## Why does my two-sample plan miss its target after two samples?

I control the temperature of a lamp-heated wafer, with a sampling interval of 10 ms and a first-order lag of 1 s. At each sample I compute the constant lamp power that would bring the wafer to its target $P$ samples ahead. I apply that power for one sample, then repeat the calculation with the target again $P$ samples ahead. With $P=2$ the wafer is still short of the target after two samples. What is the closed-loop pole, and how does it depend on $P$?

---

### Answer

Your loop never carries out the second half of its plan. For $P=2$ the pole is $a/(1+a)$, and for general $P$ it is $(a-a^P)/(1-a^P)$.

**Model.** Let $y_k$ and $u_k$ be the deviations of temperature and lamp power from a steady operating point. With the power held constant between samples,

$$y_{k+1}=a\,y_k+K(1-a)\,u_k,\qquad a=e^{-T_s/\tau},\qquad 0<a<1 .$$

Here $T_s$ is the sampling interval, $\tau$ the lag and $K$ the steady-state gain. The target $r$ is constant, the controller knows $a$ and $K$ exactly, and there are no disturbances or power limits. Your timings give $a=$ 0.99005.

**Smallest case: $P=2$.** Two steps with the same $u$ give

$$y_{k+2}=a^2y_k+K(1-a^2)\,u .$$

Setting this equal to $r$ gives the control law

$$u_k=\frac{r-a^2y_k}{K(1-a^2)} .$$

Apply it for one step and use $(1-a)/(1-a^2)=1/(1+a)$:

$$y_{k+1}=a\,y_k+\frac{r-a^2y_k}{1+a}=\frac{a}{1+a}\,y_k+\frac{r}{1+a} .$$

The error $e_k=r-y_k$ therefore obeys

$$e_{k+1}=\lambda_2e_k,\qquad \lambda_2=\frac{a}{1+a}=0.4975 .$$

**With numbers.** Take $y_0=0$, a target step of 1 K and an assumed gain of 0.02 K/W.

- The first plan asks for 2.53 kW above the operating power. After one sample the wafer has risen by 0.502 K.
- Keeping that power for a second sample would reach the target.
- The new plan aims one sample later, so it lowers the power to 1.28 kW. The error after two samples is $\lambda_2^2r=$ 0.248 K.

**General $P$.** Repeating the step $P$ times with constant $u$ produces a geometric sum:

$$y_{k+P}=a^Py_k+K(1-a)\sum_{j=0}^{P-1}a^j\,u=a^Py_k+K(1-a^P)\,u .$$

Solve $y_{k+P}=r$ for $u$ and apply it for one step. The coefficient of $y_k$ is the pole:

$$\lambda_P=a-\frac{(1-a)a^P}{1-a^P}=\frac{a-a^P}{1-a^P}=1-\frac{1-a}{1-a^P} .$$

At $P=2$ the middle fraction is $a(1-a)/[(1-a)(1+a)]=a/(1+a)$, in agreement with the small model.

The last form shows that $\lambda_P$ rises with $P$, because $a^P$ falls. It starts at $\lambda_1=0$, which is deadbeat control: the target is reached in one sample. As $P\to\infty$ it tends to $a$, the open-loop pole.

For $P>1$, writing $\lambda_P=e^{-T_s/\tau_c}$ defines the closed-loop time constant $\tau_c=-T_s/\ln\lambda_P$. For your timings:

| $P$ | $\lambda_P$ | $\tau_c$ (s) |
|---|---|---|
| 2 | 0.49750 | 0.0143 |
| 10 | 0.89544 | 0.0905 |
| 100 | 0.98426 | 0.630 |
| 500 | 0.98998 | 0.993 |
| $\infty$ | 0.99005 | 1 |

Thus $P$ sets the closed-loop speed, while the time $PT_s$ is the arrival time of a plan that, for $P>1$, is revised before it is completed.

Converting the pole to a time constant, $\tau_c=-T_s/\ln\lambda_P$, gives the curve plotted here against $P$, with the planned arrival time $PT_s$ for comparison, at $T_s=$ 10 ms and $\tau=$ 1 s. The lines are drawn continuously, but only whole values of $P$ apply. At small $P$ both times grow as the target is placed further ahead; at large $P$ the time constant levels off at the open-loop lag while $PT_s$ keeps growing.

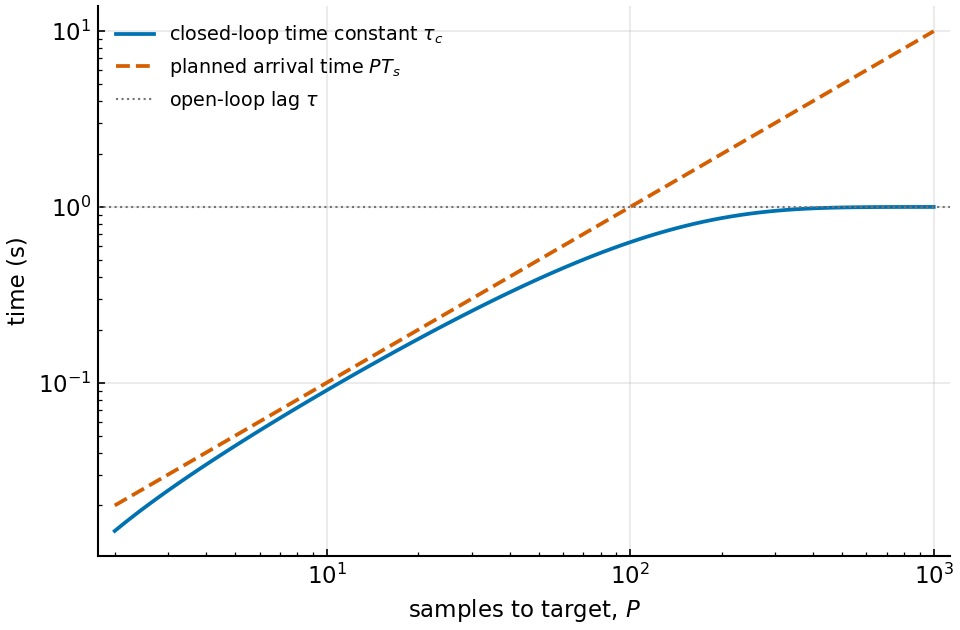

